# Margin comments on the Born-Oppenheimer expansion of diatomic levels

**On "take the Hamiltonian $-\tfrac{\varepsilon^4}{2}\Delta_{\mathbf R}+h(\mathbf R)$".** For H₂⁺ with point charges, Coulomb forces and no spin terms, let each nucleus have mass $M$ and the electron mass $m_e$. Take $\mathbf R=\mathbf R_b-\mathbf R_a$, and measure the electron's position $\mathbf r$ from the midpoint of the nuclei. After the total momentum is set to zero, the kinetic energy has no cross term:

$$T=-\frac{\hbar^2}{2\mu}\Delta_{\mathbf R}-\frac{\hbar^2}{2m}\Delta_{\mathbf r},\qquad \mu=\frac M2,\qquad \frac1m=\frac1{m_e}+\frac1{2M}.$$

Here $m$ is the reduced mass of the electron against the nuclear pair. In units with $\hbar=m=e^2/4\pi\epsilon_0=1$,

$$H=-\frac{\varepsilon^4}{2}\Delta_{\mathbf R}+h(\mathbf R),\qquad \varepsilon^4=\frac m\mu,$$

and $h(\mathbf R)$, which includes the nuclear repulsion, does not depend on $\varepsilon$. The unit of energy is $E_h\,m/m_e$ and the unit of length is $a_0\,m_e/m$.

**On "under suitable assumptions".** The premises are these.

1. The lowest eigenvalue $U(R)$ of $h(\mathbf R)$ is nondegenerate. Its real, normalised eigenfunction $\varphi(\mathbf r;\mathbf R)$ is a $\Sigma$ state, unchanged when $\mathbf r$ and $\mathbf R$ are rotated together. The norms over $\mathbf r$ satisfy $\|\nabla_{\mathbf R}\varphi\|\le a$ and $\|\Delta_{\mathbf R}\varphi\|\le b$ for all $\mathbf R$.
2. $U$ has one global minimum, $U_0$ at $R_e>0$, and stays above $U_0$ by a positive amount outside each neighbourhood of $R_e$, also as $R\to\infty$. Near $R_e$, $U$ and $\varphi$ are smooth in $\mathbf R$. With $x=R-R_e$ and $w>0$,
$$U=U_0+\tfrac12w^2x^2+c_3x^3+c_4x^4+c_5x^5+O(x^6).$$
3. On functions of $\mathbf r$ orthogonal to $\varphi(\cdot\,;\mathbf R)$, $h(\mathbf R)\ge U_0+2g$ with one $g>0$ for all $\mathbf R$.

The quantum numbers $n$ and $J$ are fixed while $\varepsilon\to0$.

**On "the diagonal correction".** Insert $\varphi\chi(\mathbf R)$ and project on $\varphi$. Differentiating $\langle\varphi|\varphi\rangle=1$ once gives $\langle\varphi|\nabla\varphi\rangle=0$; differentiating again gives $\langle\varphi|\Delta\varphi\rangle=-\|\nabla\varphi\|^2$. Hence $\chi$ is governed by

$$K=-\frac{\varepsilon^4}{2}\Delta_{\mathbf R}+U(R)+\varepsilon^4D(R),\qquad D=\tfrac12\|\nabla_{\mathbf R}\varphi\|^2\ge0 .$$

The gradient contains the angular derivatives of $\varphi$ as well as the radial one.

**On "the other electronic states do not matter at this order".** Write any state as $\Psi=\varphi\chi+\psi$, with $\psi$ orthogonal to $\varphi$ at each $\mathbf R$. The part of $H\varphi\chi$ orthogonal to $\varphi$ is

$$B\chi=-\varepsilon^4\,\nabla\varphi\cdot\nabla\chi-\tfrac12\varepsilon^4(\Delta\varphi)_\perp\chi .$$

From $(p+q)^2\le2p^2+2q^2$, and from $\varepsilon^4\|\nabla\chi\|^2\le2\langle\chi|K-U_0|\chi\rangle$, which holds because $U\ge U_0$ and $D\ge0$,

$$\|B\chi\|^2\le4a^2\varepsilon^4\langle\chi|K-U_0|\chi\rangle+\tfrac12b^2\varepsilon^8\|\chi\|^2 .$$

The cross term in the energy obeys $2\,\mathrm{Re}\langle B\chi|\psi\rangle\ge-\|B\chi\|^2/g-g\|\psi\|^2$, and premise 3 gives $\langle\psi|H-U_0|\psi\rangle\ge2g\|\psi\|^2$. Therefore

$$\langle\Psi|H-U_0|\Psi\rangle\ge\Big(1-\frac{4a^2\varepsilon^4}{g}\Big)\langle\chi|K-U_0|\chi\rangle-\frac{b^2\varepsilon^8}{2g}\|\chi\|^2+g\|\psi\|^2 .$$

Let $E_n$ and $k_n$ be the levels of $H$ and $K$, counted from $n=0$ at fixed total orbital angular momentum. The min-max principle turns this bound into a lower bound on $E_n$, while trial functions $\varphi\chi$ give an upper bound. For small $\varepsilon$,

$$\Big(1-\frac{4a^2\varepsilon^4}{g}\Big)(k_n-U_0)-\frac{b^2\varepsilon^8}{2g}\le E_n-U_0\le k_n-U_0 .$$

The next two comments show $k_n-U_0=O(\varepsilon^2)$. These levels lie below the essential spectrum, whose distance from $U_0$ stays positive by premises 2 and 3. The two bounds then differ by $O(\varepsilon^6)$, so $E_n=k_n+O(\varepsilon^6)$.

**On "for a $\Sigma$ state the rotor has energy $J(J+1)$".** Since $\varphi$ is unchanged by joint rotations, the total orbital angular momentum acts on $\varphi\chi$ through $\chi$ alone. Thus $\chi=R^{-1}F(R)Y_{JM}$, and $K$ becomes the radial operator

$$K_J=-\frac{\varepsilon^4}{2}\frac{d^2}{dR^2}+U(R)+\varepsilon^4\left[\frac{J(J+1)}{2R^2}+D(R)\right],\qquad F(0)=0 .$$

**On "scale the displacement".** Put $x=\varepsilon y$. Then $K_J-U_0=\varepsilon^2(g_0+\varepsilon g_1+\varepsilon^2g_2+\varepsilon^3g_3+\dots)$ with

$$g_0=-\tfrac12\frac{d^2}{dy^2}+\tfrac12w^2y^2,\qquad g_1=c_3y^3,\qquad g_2=c_4y^4+\frac{J(J+1)}{2R_e^2}+D(R_e),$$

$$g_3=c_5y^5+\left[D'(R_e)-\frac{J(J+1)}{R_e^3}\right]y .$$

The power $\varepsilon^2$ multiplies both the kinetic and the harmonic term, which is why the vibrational energy is of second order. Rotation and the diagonal correction first enter at fourth order.

**On "odd orders vanish by parity".** Under $y\to-y$, $g_k$ acquires the factor $(-1)^k$. Seek $f=f_0+\varepsilon f_1+\varepsilon^2f_2+\varepsilon^3f_3$ and $\lambda=\lambda_0+\varepsilon^2\lambda_2$, where $f_0=|n\rangle$ is the normalised oscillator state and $\lambda_0=w(n+\tfrac12)$. The equations are

$$\begin{aligned}(g_0-\lambda_0)f_1&=-g_1f_0,\\(g_0-\lambda_0)f_2&=-g_1f_1-(g_2-\lambda_2)f_0,\\(g_0-\lambda_0)f_3&=-g_1f_2-(g_2-\lambda_2)f_1-g_3f_0.\end{aligned}$$

Each is solvable when its right side is orthogonal to $f_0$, because oscillator levels are simple. Choose each $f_k$ with $k\ge1$ orthogonal to $f_0$; it then has parity $(-1)^{n+k}$. The first and third right sides have parity opposite to $f_0$, so they are orthogonal to it without any $\lambda_1$ or $\lambda_3$. The second fixes

$$\lambda_2=\langle n|g_2|n\rangle+\langle n|g_1|f_1\rangle .$$

**On "the series gives the actual level".** The $f_k$ are polynomials times $e^{-wy^2/2}$. Multiply $f$ by a smooth cutoff equal to 1 near $R_e$ and zero outside a small fixed interval. The cutoff costs an exponentially small error and the Taylor remainders cost $O(\varepsilon^6)$. The normalised function thus satisfies

$$\|(K_J-U_0-\varepsilon^2\lambda)f\|=O(\varepsilon^6),$$

and the spectral theorem places a point of the spectrum of $K_J$ within $O(\varepsilon^6)$ of $U_0+\varepsilon^2\lambda$.

Its label follows from the harmonic-approximation theorem for a single nondegenerate minimum: level $n$ of $-\tfrac12\varepsilon^4d^2/dR^2+U$ is $U_0+\varepsilon^2w(n+\tfrac12)+o(\varepsilon^2)$. The added rotational and diagonal terms are nonnegative, so they lower no level. On trial functions localised near $R_e$ they add $O(\varepsilon^4)$. Neighbouring levels are therefore separated by $\varepsilon^2w+o(\varepsilon^2)$, and the point found is $k_n$.

**On "a short calculation gives the quartic term".** With $y=(b+b^\dagger)/\sqrt{2w}$,

$$y^2|n\rangle=\frac1{2w}\left[\sqrt{(n+1)(n+2)}\,|n+2\rangle+(2n+1)|n\rangle+\sqrt{n(n-1)}\,|n-2\rangle\right].$$

The squared norm of this vector is

$$\langle n|y^4|n\rangle=\frac{6n^2+6n+3}{4w^2}=\frac{3}{4w^2}(2n^2+2n+1).$$

**On "and the cubic term in second order".** One more factor of $y$ gives

$$\langle n+3|y^3|n\rangle=\frac{\sqrt{(n+1)(n+2)(n+3)}}{(2w)^{3/2}},\qquad \langle n+1|y^3|n\rangle=\frac{3(n+1)^{3/2}}{(2w)^{3/2}} .$$

The downward elements follow by symmetry: their numerators are $\sqrt{n(n-1)(n-2)}$ and $3n^{3/2}$. Solving for $f_1$ divides each element by its level difference, $\pm3w$ or $\pm w$. Hence

$$\langle n|g_1|f_1\rangle=-\frac{c_3^2}{8w^4}\left[\frac{(n+1)(n+2)(n+3)-n(n-1)(n-2)}3+9(n+1)^3-9n^3\right].$$

The first fraction is $3n^2+3n+2$ and the remaining terms are $27n^2+27n+9$. The bracket is $30n^2+30n+11$.

**On "collecting terms".** Since $E_{nJ}=k_n+O(\varepsilon^6)$,

$$\boxed{\begin{aligned}E_{nJ}={}&U_0+\varepsilon^2w\left(n+\tfrac12\right)+\varepsilon^4\bigg[\frac{J(J+1)}{2R_e^2}+D(R_e)\\&+\frac{3c_4}{4w^2}(2n^2+2n+1)-\frac{c_3^2}{8w^4}(30n^2+30n+11)\bigg]+O(\varepsilon^6).\end{aligned}}$$

**On "for example, H₂⁺ in the $1s\sigma_g$ state".** The electron and proton masses give $\varepsilon=$ 0.1817. For the curve, take a model of the $1s\sigma_g$ kind with assumed parameters, in the units of the first comment: $R_e=$ 2, $w=$ 0.32, $c_3=$ −0.044, $c_4=$ 0.029 and $D(R_e)=$ 0.08. The contributions to $E_{n0}-U_0$, in meV, are:

| Term | $n=0$ | $n=1$ |
|---|---:|---:|
| $\varepsilon^2$, harmonic | 143.63 | 430.90 |
| $\varepsilon^4$, diagonal correction | 2.37 | 2.37 |
| $\varepsilon^4$, quartic | 6.29 | 31.46 |
| $\varepsilon^4$, cubic | -7.52 | -48.54 |
| Sum | 144.77 | 416.19 |

Through fourth order, the model's vibrational interval from $n=0$ to $n=1$ at $J=0$ is 271.41 meV, or 2189 cm⁻¹. The diagonal correction cancels in this interval, because at fourth order it shifts all levels equally.

How strongly do the cubic and quartic terms distort the well at the energies of the two lowest levels? The model curve through $x^4$ is plotted with its harmonic part for $w=$ 0.32, $c_3=$ −0.044 and $c_4=$ 0.029, and horizontal lines mark the sums from the table, which are for $J=0$ and include the diagonal correction. The well is steeper than the parabola at short distance and wider at long distance, and the two curves are further apart where they cross the $n=1$ line than where they cross the $n=0$ line.

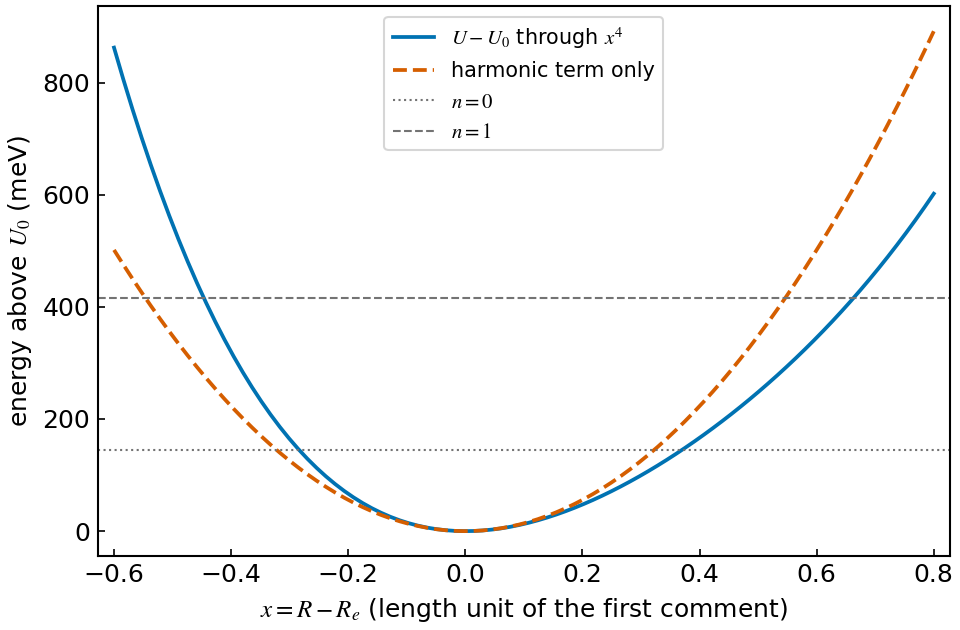

